# Width of the Mn₃O₄ field between MnO and Mn₂O₃: three-level model

## Problem

Three solids, MnO, Mn₃O₄ and Mn₂O₃, are in contact with O₂ gas at 1000 K. Per Mn atom they are MO$_x$, MO$_y$ and MO$_z$ with

$$x=1,\qquad y=\tfrac43,\qquad z=\tfrac32 .$$

**Premises.** The solids are pure and have fixed composition. Their Gibbs energies do not depend on the gas pressure. The gas is ideal, with O₂ pressure $p$ and standard pressure $p^\circ=$ 10⁵ Pa. All energies are molar and refer to one mole of Mn, unless another basis is named.

**Parameters.** Two energies define the model:

- $\varepsilon$ is the Gibbs energy of MnO + ¼ O₂($p^\circ$) → ½ Mn₂O₃. Its assumed value is −40 kJ/mol.
- $D$ is the Gibbs energy by which MnO$_{4/3}$ lies below the mixture of MnO and MnO$_{3/2}$ with the same oxygen content. Its assumed value is 10 kJ/mol.

The pressures below are therefore results of the model, not measured properties of the manganese oxides.

**Tasks.** (a) Write the three levels as functions of the O₂ pressure. (b) Find their crossings. (c) Find the condition for a Mn₃O₄ field. (d) Evaluate the boundaries. (e) Derive the width for general $x<y<z$ and compare it with the model. (f) Express the width through the disproportionation of one formula unit. (g) Decide which oxide is stable at an O₂ pressure of 1 Pa.

## Solution

### (a) The three levels (4 points)

The amount of Mn is fixed, while oxygen is exchanged with the gas. Equilibrium at given temperature and O₂ pressure minimises the Gibbs energy of the solid minus the chemical potential of oxygen times its amount. Define

$$u=RT\ln\frac{p}{p^\circ}.$$

One mole of O atoms taken from the gas contributes $-u/2$ relative to gas at $p^\circ$. With MnO as the zero of energy, an oxide MO$_n$ has the level

$$\omega_n=e_n-\frac{n-1}{2}\,u ,$$

where $e_n$ is the Gibbs energy of forming MO$_n$ from MnO and O₂ at $p^\circ$.

The definitions give $e_1=0$ and $e_{3/2}=\varepsilon$. The mixture with composition MnO$_{4/3}$ has a fraction $\tfrac13$ of its Mn in MnO and $\tfrac23$ in MnO$_{3/2}$, because $\tfrac13\cdot1+\tfrac23\cdot\tfrac32=\tfrac43$. Hence $e_{4/3}=\tfrac23\varepsilon-D$, and the levels are

$$\omega_x=0,\qquad \omega_y=\tfrac23\varepsilon-D-\tfrac{u}{6},\qquad \omega_z=\varepsilon-\tfrac{u}{4}.$$

A mixture of phases has the weighted mean of their levels, so it cannot lie below the lowest of them. The lowest of the three levels is therefore the equilibrium state.

Three levels are the smallest number that can show the effect: two straight lines with different slopes cross once, and a field bounded on both sides needs two crossings.

### (b) The crossings (4 points)

**MnO/Mn₃O₄.** Setting $\omega_y=\omega_x$ gives

$$u_{xy}=4\varepsilon-6D .$$

**Mn₃O₄/Mn₂O₃.** Setting $\omega_y=\omega_z$ gives $u/12=\varepsilon/3+D$, so

$$u_{yz}=4\varepsilon+12D .$$

**MnO/Mn₂O₃.** Setting $\omega_x=\omega_z$ gives

$$u_{xz}=4\varepsilon .$$

Subtracting the first crossing from the second eliminates $\varepsilon$:

$$\boxed{\ln\frac{p_{yz}}{p_{xy}}=\frac{u_{yz}-u_{xy}}{RT}=\frac{18D}{RT}}$$

The energy $\varepsilon$ fixes the crossing $u_{xz}$, and $D$ fixes the difference $u_{yz}-u_{xy}$.

### (c) Condition for a field (4 points)

Mn₃O₄ lies below MnO when $u>4\varepsilon-6D$. It lies below Mn₂O₃ when $u<4\varepsilon+12D$. Both inequalities can be met together if and only if $D>0$.

- For $D>0$, Mn₃O₄ is stable between $p_{xy}$ and $p_{yz}$. The crossing $p_{xz}$ lies inside this field, where both neighbours are metastable.
- For $D=0$, the three levels meet at the single point $u=4\varepsilon$. The field has shrunk to zero width.
- For $D<0$, Mn₃O₄ is not the lowest level at any pressure. MnO and Mn₂O₃ then share the boundary $u=4\varepsilon$. The boxed logarithm is negative and gives the reversed order of two metastable crossings, not the width of a field.

### (d) Numerical boundaries (4 points)

Each pressure follows from $p=p^\circ\exp(u/RT)$. For the assumed parameters,

- $p_{xy}=$ 3.23 × 10⁻⁷ Pa,
- $p_{xz}=$ 4.39 × 10⁻⁴ Pa, a metastable crossing,
- $p_{yz}=$ 814 Pa.

The ratio $p_{yz}/p_{xy}$ is 2.52 × 10⁹, and its natural logarithm is 21.65. The field spans 9.40 decades of O₂ pressure.

The crossings of part (b) are shown by plotting the three levels against the O₂ pressure at 1000 K, with $\varepsilon=$ −40 kJ/mol and $D=$ 10 kJ/mol. Mn₃O₄ has the lowest level between $p_{xy}$ and $p_{yz}$. For $D=0$ its level passes through the crossing of the other two and is nowhere below both of them.

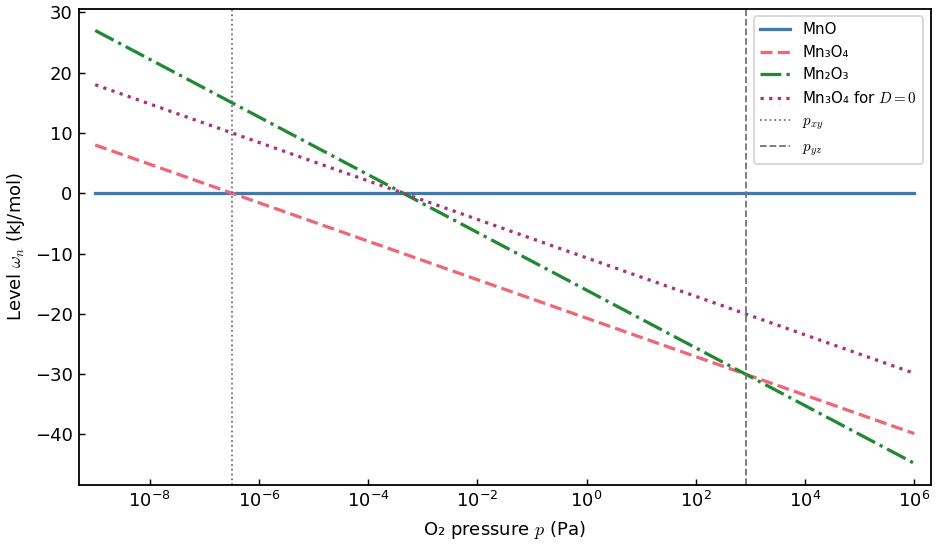

Reducing $D$ at fixed $\varepsilon$ moves both boundaries towards $p_{xz}$:

| $D$ (kJ/mol) | $p_{xy}$ (Pa) | $p_{yz}$ (Pa) | Width (decades) |
|---:|---:|---:|---:|
| 10 | 3.23 × 10⁻⁷ | 814 | 9.40 |
| 5 | 1.19 × 10⁻⁵ | 0.598 | 4.70 |
| 0 | 4.39 × 10⁻⁴ | 4.39 × 10⁻⁴ | 0 |

One decade of width corresponds to $D=RT\ln(10)/18=$ 1.06 kJ/mol.

### (e) General statement and comparison (6 points)

Take any three oxides with $x<y<z$ under the same premises. The Gibbs energies per M are $g_x$, $g_y$ and $g_z$, and

$$D=\frac{(z-y)g_x+(y-x)g_z}{z-x}-g_y .$$

The weights are those of the mixture of MO$_x$ and MO$_z$ that has $y$ oxygen atoms per M.

**Start at the crossing of the outer oxides.** At $u_{xz}$ the levels of MO$_x$ and MO$_z$ are equal, so their mixture also has this level. The mixture and MO$_y$ contain equal amounts of oxygen, so the oxygen terms cancel in their difference. MO$_y$ therefore lies below both neighbours by $D$.

**Move to lower pressure.** Each level has the slope $d\omega_n/du=-(n-1)/2$. The difference $\omega_y-\omega_x$ equals $-D$ at $u_{xz}$ and has the slope $-(y-x)/2$. It vanishes at

$$u_{xy}=u_{xz}-\frac{2D}{y-x}.$$

**Move to higher pressure.** The difference $\omega_y-\omega_z$ equals $-D$ at $u_{xz}$ and has the slope $(z-y)/2$. It vanishes at

$$u_{yz}=u_{xz}+\frac{2D}{z-y}.$$

**Subtract.**

$$\ln\frac{p_{yz}}{p_{xy}}=\frac{2D}{RT}\left(\frac1{z-y}+\frac1{y-x}\right)=\frac{2D\,(z-x)}{RT\,(y-x)(z-y)} .$$

This is the width of the field for $D\ge0$, and it vanishes at $D=0$.

**Comparison.** The composition differences of the model are $z-x=\tfrac12$, $y-x=\tfrac13$ and $z-y=\tfrac16$. The general factor becomes

$$\frac{2\cdot\frac12}{\frac13\cdot\frac16}=18 ,$$

which agrees with part (b). Inserting $D$ and $T$ in the general formula gives a logarithm of 21.65, equal to the value obtained from the two pressures in part (d).

The two distances from $u_{xz}$ also agree: $2D/(y-x)=6D$ and $2D/(z-y)=12D$. On a logarithmic pressure axis, the part of the field above $p_{xz}$ is twice as wide as the part below it.

### (f) Width from one formula unit (4 points)

The boundary reactions, each written for one O₂, are

$$6\,\mathrm{MnO}+\mathrm{O_2}\rightarrow2\,\mathrm{Mn_3O_4},\qquad \Delta G_1^\circ=6\left(\tfrac23\varepsilon-D\right)=4\varepsilon-6D,$$

$$4\,\mathrm{Mn_3O_4}+\mathrm{O_2}\rightarrow6\,\mathrm{Mn_2O_3},\qquad \Delta G_2^\circ=12\left(\tfrac13\varepsilon+D\right)=4\varepsilon+12D .$$

At equilibrium $\Delta G^\circ=RT\ln(p/p^\circ)$ for each reaction, which reproduces the two boundaries of part (b). Subtracting the first reaction from the second cancels O₂:

$$6\,\mathrm{Mn_3O_4}\rightarrow6\,\mathrm{MnO}+6\,\mathrm{Mn_2O_3},\qquad \Delta G^\circ=18D .$$

The disproportionation of one mole of Mn₃O₄ thus costs $D_\mathrm{f}=3D$, which is 30 kJ/mol in the model. In terms of this energy,

$$\ln\frac{p_{yz}}{p_{xy}}=\frac{6D_\mathrm{f}}{RT}.$$

The factor is 18 for an energy per mole of Mn and 6 for an energy per mole of Mn₃O₄.

### (g) Stable oxide at a given pressure (4 points)

At an O₂ pressure of 1 Pa, $u=$ −95.7 kJ/mol. The levels are

- MnO: $\omega_x=0$,
- Mn₃O₄: $\omega_y=$ −20.7 kJ/mol,
- Mn₂O₃: $\omega_z=$ −16.1 kJ/mol.

Mn₃O₄ has the lowest level, so it is the stable oxide of the model. This agrees with part (d), because the pressure lies between $p_{xy}$ and $p_{yz}$.

At this pressure and the same $\varepsilon$, Mn₃O₄ lies below Mn₂O₃ when

$$D>\frac{u-4\varepsilon}{12},$$

which is 5.36 kJ/mol. The assumed $D$ exceeds this threshold. Half the assumed $D$ does not, and Mn₂O₃ is then the stable oxide, although Mn₃O₄ still has a field at lower pressures.